\section*{Capture at an attractive centre: does $kT$ have to be small?}

A positively charged centre draws in conduction electrons and so raises its own capture coefficient. For an electron of energy $E$ the Sommerfeld factor gives the enhancement, and its thermal average takes a simple form when $kT\ll Z^2\mathrm{Ry}^*$. This tutorial derives the correction that appears when that inequality is dropped, and evaluates it for electron capture at doubly ionised sulfur in silicon.

\subsection*{Model and conventions}

The centre has charge $+Ze$, so $Z=2$ for doubly ionised sulfur. Energies $E=\hbar^2k^2/2m^*$ are measured from the conduction-band edge. The premises are:
\begin{itemize}
\item one isotropic parabolic band of mass $m^*$, with non-degenerate electrons;
\item a Coulomb attraction reduced by the static dielectric constant $\varepsilon_r$, without screening by free carriers;
\item a capture region so small that the capture rate is proportional to the electron density at $r=0$;
\item a neutral-centre capture coefficient $c_0$ that does not depend on energy or temperature, and the same short-range capture process at the charged centre.
\end{itemize}
The effective Bohr radius and Rydberg energy are
\begin{equation}
a^*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2m^*a^{*2}} .
\end{equation}

\subsection*{The enhancement at one energy}

Only the s-wave has a nonzero density at the origin. Write its radial function as $\chi(r)/r$. Then
\begin{equation}
\chi''+\left(k^2+\frac{2Z}{a^*r}\right)\chi=0 ,\qquad
\eta=\frac{Z}{ka^*}=Z\sqrt{\frac{\mathrm{Ry}^*}{E}} .
\end{equation}
The regular solution with $\chi/r\to1$ at the origin is
\begin{equation}
\chi=r\,e^{ikr}M(1-i\eta,\,2,\,-2ikr),
\end{equation}
where $M$ is Kummer's function. Its large-$r$ form is a sine wave of amplitude $e^{-\pi\eta/2}/(k|\Gamma(1+i\eta)|)$. Without the charge the solution is $\sin(kr)/k$, of amplitude $1/k$. Scaling both waves to the same amplitude at large $r$ gives the ratio of densities at the centre:
\begin{equation}
S=e^{\pi\eta}|\Gamma(1+i\eta)|^2=\frac{x}{1-e^{-x}},\qquad x=2\pi\eta .
\end{equation}
The last step uses $|\Gamma(1+i\eta)|^2=\pi\eta/\sinh\pi\eta$. The capture coefficient at energy $E$ is therefore $c_0S(E)$.

\subsection*{Where the assumption enters}

Let $u=E/kT$ and
\begin{equation}
b=2\pi Z\sqrt{\frac{\mathrm{Ry}^*}{kT}},\qquad x=\frac{b}{\sqrt u}.
\end{equation}
The Maxwell average, with the density of states proportional to $\sqrt u$, is
\begin{equation}
\langle S\rangle=\frac{2}{\sqrt\pi}\int_0^\infty \sqrt u\,e^{-u}\,
\frac{b/\sqrt u}{1-e^{-b/\sqrt u}}\,du .
\end{equation}
If $kT\ll Z^2\mathrm{Ry}^*$, then $b$ is large. Setting the denominator to one replaces $S$ by $x$, and the integral becomes elementary:
\begin{equation}
\langle S\rangle_0=\frac{2b}{\sqrt\pi}
=4\sqrt{\frac{\pi Z^2\mathrm{Ry}^*}{kT}} .
\end{equation}
This is the point at which the assumption is used. The charged-centre coefficient is then $c_0\langle S\rangle_0$.

\subsection*{The first correction}

Keep the denominator and expand it as a geometric series. All terms are positive, so the sum may be integrated term by term:
\begin{equation}
\langle S\rangle=\langle S\rangle_0(1+\delta),\qquad
\delta=\sum_{n=1}^{\infty}J(nb),\qquad
J(b)=\int_0^\infty e^{-u-b/\sqrt u}\,du .
\end{equation}
The first correction is $J(b)$. It is positive, so $\langle S\rangle_0$ is an underestimate.

For large $b$ the integral follows from Laplace's method. The exponent $f(u)=u+b/\sqrt u$ has its minimum where $f'(u)=0$:
\begin{equation}
u_0=\left(\frac b2\right)^{2/3}
=\left(\frac{\pi^2Z^2\mathrm{Ry}^*}{kT}\right)^{1/3},\qquad
f(u_0)=3u_0,\qquad f''(u_0)=\frac{3}{2u_0}.
\end{equation}
The Gaussian integral about this minimum gives
\begin{equation}
\delta\simeq J(b)\simeq\sqrt{\frac{4\pi u_0}{3}}\;e^{-3u_0}.
\end{equation}
Replacing $b$ by $2b$ multiplies $u_0$ by $2^{2/3}$, so the second term of the series has a more strongly negative exponent.

The form of this result matters. Since $kT/(Z^2\mathrm{Ry}^*)=\pi^2/u_0^3$, the factor $e^{-3u_0}$ falls faster than any power of $kT/(Z^2\mathrm{Ry}^*)$ as that ratio goes to zero. There is no linear correction, no quadratic one, and so on.

The position of the minimum explains why. Slow electrons have large $x$, and for them $S$ is close to $x$. Fast electrons have smaller $x$, but the Boltzmann factor makes them rare. The correction is a compromise between the two, centred at $E=u_0kT$, where $x=2u_0$.

\subsection*{Size for doubly ionised sulfur in silicon}

Take $T=$ 300 K and $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K). The mass is an assumed model parameter, $m^*=$ 0.3 $m_e$. The steps are:
\begin{enumerate}
\item The Bohr radius is $a^*=$ 2.06 nm and the Rydberg energy is $\mathrm{Ry}^*=$ 29.8 meV.
\item The thermal energy is $kT=$ 25.9 meV, so $kT/(Z^2\mathrm{Ry}^*)=$ 0.217.
\item The low-temperature formula gives $\langle S\rangle_0=$ 15.2.
\item The minimum lies at $u_0=$ 3.57, which is an energy of 92.3 meV.
\item The Laplace formula gives $\delta\simeq$ 0.00861\,\%. Numerical integration of the full series gives $\delta=$ 0.00896\,\%.
\end{enumerate}
A correction equal to the ratio in step 2 would have been 21.7\,\%. The derived correction is less than a thousandth of that.

The table adds a singly charged centre in the same model, and the case $kT=Z^2\mathrm{Ry}^*$, where the original inequality plainly fails.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $Z^2\mathrm{Ry}^*/kT$ & $\langle S\rangle_0$ & $\delta$, Laplace (\%) & $\delta$, integrated (\%)\\
\hline
$Z=2$, 300 K & 4.61 & 15.2 & 0.00861 & 0.00896\\
$Z=1$, 300 K & 1.15 & 7.61 & 0.360 & 0.391\\
$kT=Z^2\mathrm{Ry}^*$ & 1 & 7.09 & 0.481 & 0.526\\
\hline
\end{tabular}
\end{center}

The last row supplies a bound. The integrand of every $J(nb)$ decreases as $b$ increases, so $\delta$ decreases too. Hence for all $kT\le Z^2\mathrm{Ry}^*$ the correction is at most 0.526\,\%. Within the stated premises, the condition ``much less than'' can be relaxed to ``not greater than'' at that cost.

How small must $kT$ be for the low-temperature formula to hold? The plot shows the integrated $\delta$ against $kT/(Z^2\mathrm{Ry}^*)$, the only parameter on which it depends, beside a correction equal to that ratio; the vertical lines mark doubly ionised sulfur at 300 K and the case $kT=Z^2\mathrm{Ry}^*$. Over the whole range $\delta$ lies far below the ratio, and it falls ever more steeply towards small $kT$, while at $kT=Z^2\mathrm{Ry}^*$ it is still only 0.526\,\%.

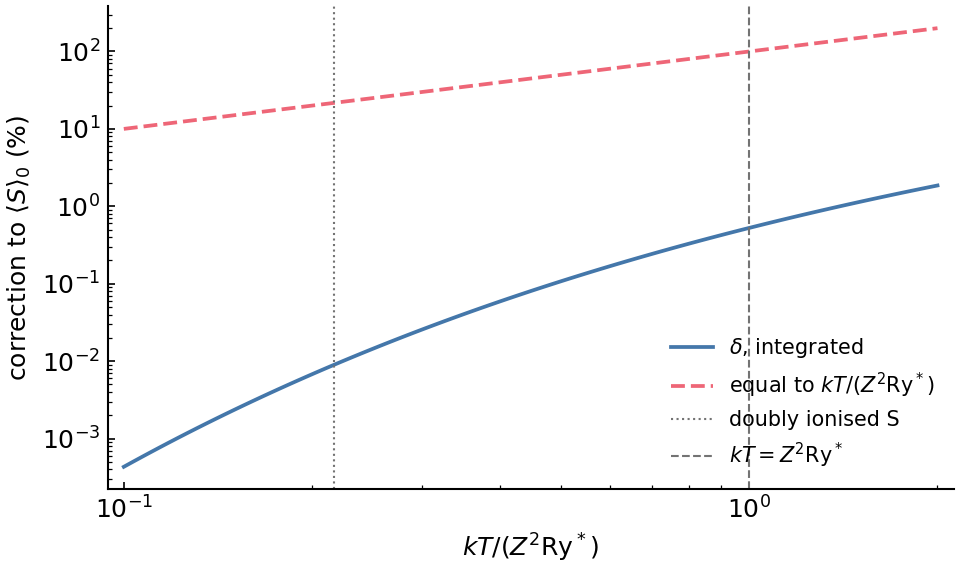

\subsection*{Effect on a temperature plot}

With $m^*$ and $\varepsilon_r$ held fixed, $\langle S\rangle_0$ varies as $T^{-1/2}$. The correction changes the slope of a log--log plot of the capture coefficient. Because $u_0\propto T^{-1/3}$, the Laplace formula gives
\begin{equation}
\frac{d\ln\delta}{d\ln T}\simeq u_0-\frac16 ,
\end{equation}
and, to first order in $\delta$,
\begin{equation}
\frac{d\ln\langle S\rangle}{d\ln T}\simeq-\frac12+\delta\left(u_0-\frac16\right).
\end{equation}
For the doubly charged centre at 300 K the added term is 3.0 × 10⁻⁴. For this doubly charged centre at 300 K, in this model, dropping the low-temperature assumption therefore changes both the capture coefficient and its temperature exponent by less than one part in a thousand.